Cross-polarised reflection from an in-plane optic axis

A film whose refractive index differs along two perpendicular directions in its plane can reflect the two corresponding field components with different amplitudes and phases. The reflected light then has a component perpendicular to the incident polarisation, which a crossed analyser passes. We derive this signal from Maxwell's equations and evaluate it for a model flake on oxidised silicon.

1. Premises and conventions

Geometry. The layers are flat, homogeneous and laterally unbounded, with abrupt interfaces. The z axis is normal to them and points into the stack, whose top surface is z = 0. Medium 0 is a transparent, isotropic ambient of real index n₀. Medium 1 is the film, of thickness d. Medium 2 is an isotropic spacer of thickness t. Medium 3 is an isotropic, semi-infinite substrate from which no wave returns.

Light. A monochromatic plane wave of vacuum wavelength λ arrives at normal incidence. Fields vary in time as exp(−iωt), and k = ω/c = 2π/λ. All reflections add coherently.

Materials. Every medium is linear, local and non-magnetic. Conduction is included in the complex relative permittivity ε, and there are no separate sheet currents. Each refractive index n = √ε has Re n > 0 and Im n ≥ 0, so Im ε ≥ 0.

Axes. The permittivity tensor of the film, in both its real and its imaginary part, is diagonal in the axes x, y, z. Its elements are ε_e = n_e² along x, ε_o = n_o² along y, and ε_z ≠ 0 along z. For a uniaxial film with its optic axis along x, e and o mean extraordinary and ordinary. For a biaxial film they label the two in-plane principal axes.

Polarisers. The polariser and the analyser are ideal. The polariser makes an angle φ with x, counted towards y. Incident and reflected electric fields are resolved along the same fixed axes x and y. A reflectance is a fraction of the power that reaches the sample after the polariser.

2. The field separates into two channels

Let h = Z₀H be the magnetic field scaled by the vacuum impedance Z₀ = μ₀c. Maxwell's curl equations become

∇ × E = ik h,   ∇ × h = −ik εE.   (1)

Neither the stack nor the incident wave varies with x or y, so the curl of E is (−dE_y/dz, dE_x/dz, 0), and likewise for h. The z components of (1) give h_z = 0 and ε_z E_z = 0. Hence E_z = 0, and ε_z drops out of the problem. In the film the other four components are

dE_x/dz = ik h_y,   dh_y/dz = ik ε_e E_x,
dE_y/dz = −ik h_x,   dh_x/dz = −ik ε_o E_y.   (2)

The first line contains neither of the fields in the second. Define channel e by (U, V) = (E_x, h_y) and channel o by (U, V) = (E_y, −h_x). Both then obey

dU/dz = ikV,   dV/dz = ik εU,   (3)

where ε is ε_e or ε_o in the film and the scalar permittivity elsewhere. Tangential E and H are continuous at an interface, so U and V are continuous in each channel separately. Neither propagation nor an interface mixes the channels. Each channel therefore behaves as an isotropic stack, with film index n_e or n_o.

3. The full-stack coefficient of each channel

In a medium of index n, equation (3) has the solution

U = A exp(iknz) + B exp(−iknz),
V = n[A exp(iknz) − B exp(−iknz)].   (4)

The A term travels into the stack and the B term travels back. The time-averaged power flux along z is Re(UV*)/(2Z₀), where the star denotes the complex conjugate. From (3),

d Re(UV*)/dz = −k (Im ε)|U|² ≤ 0.   (5)

The substrate holds a single inward wave, whose flux is positive. By (5) the flux is at least as large everywhere above it. Thus U does not vanish in an illuminated channel, and the admittance Y = V/U is defined, continuous and has a positive real part.

Let ρ be the local ratio of the returning term of U to the inward term. Equation (4) gives

ρ = (B/A) exp(−2iknz),   Y = n(1 − ρ)/(1 + ρ).   (6)

Two rules follow. First, at an interface between medium i above and medium j below, continuity of Y requires

n_i(1 − ρ_above)/(1 + ρ_above) = n_j(1 − ρ_below)/(1 + ρ_below).

Solving for the upper ratio gives

ρ_above = (f_ij + ρ_below)/(1 + f_ij ρ_below),   f_ij = (n_i − n_j)/(n_i + n_j).   (7)

Second, moving from the bottom of a layer to its top lowers z by the layer thickness. By (6) this multiplies ρ by

P₁ = exp(2ikn₁d) in the film,   P₂ = exp(2ikn₂t) in the spacer.   (8)

Now start in the substrate, where ρ = 0, and work upwards. The ratio is f₂₃ at the bottom of the spacer and f₂₃P₂ at its top. Rule (7) turns this into a value g at the bottom of the film, which becomes gP₁ at its top. One more use of (7) gives the reflection coefficient r in the ambient at z = 0:

g = (f₁₂ + f₂₃P₂)/(1 + f₁₂f₂₃P₂),
r = (f₀₁ + gP₁)/(1 + f₀₁gP₁).   (9)

Evaluating (9) with n₁ = n_e defines r_e, and with n₁ = n_o it defines r_o. These are the full-stack coefficients: they contain the spacer, the substrate and all multiple reflections.

4. Projection onto the crossed analyser

The polariser transmits along the unit vector p = (cos φ, sin φ). The crossed analyser transmits along q = (−sin φ, cos φ), which is perpendicular to p. An incident field E₀p puts the amplitude E₀ cos φ into channel e and E₀ sin φ into channel o. By linearity each is reflected with its own coefficient:

E_r = E₀ (r_e cos φ, r_o sin φ).   (10)

The analyser passes the component

q·E_r = E₀(−r_e sin φ cos φ + r_o sin φ cos φ) = −(1/2) E₀ (r_e − r_o) sin 2φ.   (11)

The incident and reflected waves travel in the same transparent ambient, where a wave of amplitude E carries a flux n₀|E|²/(2Z₀). The power ratio is therefore |q·E_r|²/|E₀|², and (11) gives the result:

R_cross = (1/4) sin²(2φ) |r_e − r_o|².   (12)

Equation (12) holds for any film thickness and any absorption within the premises of section 1. Its derivation used the stack through the separation of the two channels. It therefore also holds with further layers that are isotropic or diagonal in the same axes, with (7) and (8) applied once more for each.

5. Consequences

An analyser parallel to the polariser passes p·E_r, so

R_par = |r_e cos²φ + r_o sin²φ|².   (13)

When (12) and (13) are added, the terms in Re(r_e r_o*) cancel:

R_par + R_cross = |r_e|² cos²φ + |r_o|² sin²φ.   (14)

This is the total reflected power of the field (10), as it must be for two perpendicular projections.

If r_e ≠ r_o, the crossed signal vanishes when the polariser lies along either principal axis and peaks at φ = 45°. It repeats every 90°, so its zeros locate the pair of axes without telling which is e and which is o. The parallel signal equals |r_e|² at φ = 0 and |r_o|² at φ = 90°, and it distinguishes the axes when these two values differ. If the film is isotropic in its plane, r_e = r_o and the crossed signal vanishes at every angle.

Let Δ be the phase of r_e/r_o. Expanding the squared modulus and using 1 − cos Δ = 2 sin²(Δ/2) gives

|r_e − r_o|² = (|r_e| − |r_o|)² + 4|r_e||r_o| sin²(Δ/2).   (15)

The first term comes from unequal amplitudes and the second from unequal phases. Either one suffices to produce a crossed signal.

6. The thin-film limit and the role of the spacer

Differentiating Y = V/U and inserting (3) gives

dY/dz = ik(ε − Y²).   (16)

At the bottom of the film Y has the value Y_b = n₂(1 − f₂₃P₂)/(1 + f₂₃P₂). This is the same in both channels, because everything below is isotropic. Stepping upwards by d, the admittance at the top is

Y = Y_b − ikd(ε − Y_b²) + O(d²),

where O(d²) stands for terms of second and higher order as d → 0. The term in Y_b² is common to both channels, so their admittances differ by Y_e − Y_o = −ikd(ε_e − ε_o) + O(d²).

Inverting (6) in the ambient gives r = (n₀ − Y)/(n₀ + Y). The bare stack, without the film, has r_b = (n₀ − Y_b)/(n₀ + Y_b), so that 1 + r_b = 2n₀/(n₀ + Y_b). The slope of r at Y_b is

dr/dY = −2n₀/(n₀ + Y_b)² = −(1 + r_b)²/(2n₀).

Multiplying this slope by the admittance difference gives

r_e − r_o = ikd(ε_e − ε_o)(1 + r_b)²/(2n₀) + O(d²),   (17)

and (12) becomes

R_cross = sin²(2φ) (kd)² |ε_e − ε_o|² |1 + r_b|⁴/(16n₀²) + O(d³).   (18)

The leading term is quadratic in the thickness and in the permittivity difference. The factor 1 + r_b is the total field at the bare surface divided by the incident field. The isotropic layers thus scale the signal by the fourth power of the magnitude of that ratio.

For a transparent spacer, n₂ is real and 4n₂t/λ counts its thickness in quarter waves. An odd count gives P₂ = −1 and Y_b = n₂²/n₃. An even count gives P₂ = 1 and Y_b = n₃. As d → 0, the ratio of the crossed signal on an odd spacer to that on an even spacer therefore tends to

G = |(n₀ + n₃)/(n₀ + n₂²/n₃)|⁴.   (19)

7. Numerical illustration

Consider a model of a black phosphorus flake on SiO₂/Si at λ = 600 nm, with flake thickness d = 10 nm and oxide thickness t = 300 nm. The flake is assumed to have the axes of section 1. All the indices below are assumed round values, so the results belong to the model and not to the real materials.

Ambient: n₀ = 1
Flake, axis e: n_e = 3.6 + 0.4i
Flake, axis o: n_o = 3.8 + 0.1i
Oxide: n₂ = 1.5
Substrate: n₃ = 4.0 + 0.03i

The oxide is three quarter waves thick, so P₂ = −1. With complex numbers written as (real part, imaginary part), f₂₃ = (-0.4546, -0.0030), and equations (7) to (9) give the following.

Channel e:
f₀₁ = (-0.5685, -0.0375)
g = (0.7324, 0.0275)
P₁ = (0.6704, 0.6295)
r_e = (-0.3091, 0.4704)

Channel o:
f₀₁ = (-0.5835, -0.0087)
g = (0.7423, 0.0076)
P₁ = (0.6852, 0.6997)
r_o = (-0.3609, 0.5681)

The magnitudes are |r_e| = 0.563 and |r_o| = 0.673, and the phase difference is Δ = 0.0152 rad. In (15) the amplitude term is 0.0121 and the phase term is 8.78 × 10⁻⁵, so unequal amplitudes supply most of this signal. The sum is |r_e − r_o|² = 0.0122, and (12) gives

R_cross = 0.306 % × sin²(2φ).

At φ = 30° this is 0.229 %. At φ = 45° the crossed signal has its peak of 0.306 %, while (13) gives R_par = 38.2 %.

Thinning the oxide to two quarter waves, t = 200 nm, lowers the peak to 0.0108 %. The thicker oxide thus gives 28.3 times the crossed signal from the same flake. This gain is smaller than the limit G = 105 that (19) gives as d → 0. For the flake on the thicker oxide, the leading term of (18) gives a peak of 1.32 %, which is 4.3 times the full-stack result of 0.306 %.

The peak crossed signal, R_cross at φ = 45°, is plotted against the flake thickness d for both oxides at λ = 600 nm with the indices above, comparing the full-stack result (12) with the leading term of (18). For the thinnest flakes both signals grow as d², and their ratio approaches G = 105. The signal on the thicker oxide falls below its thin-film limit much sooner, which is why the gain has dropped to 28.3 at d = 10 nm.

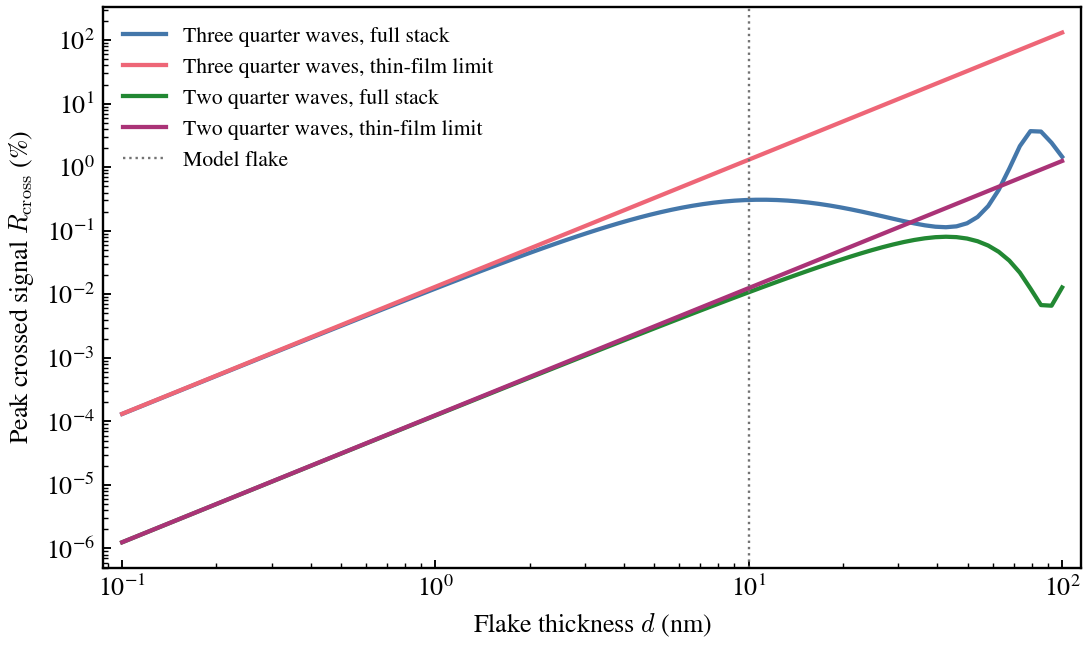

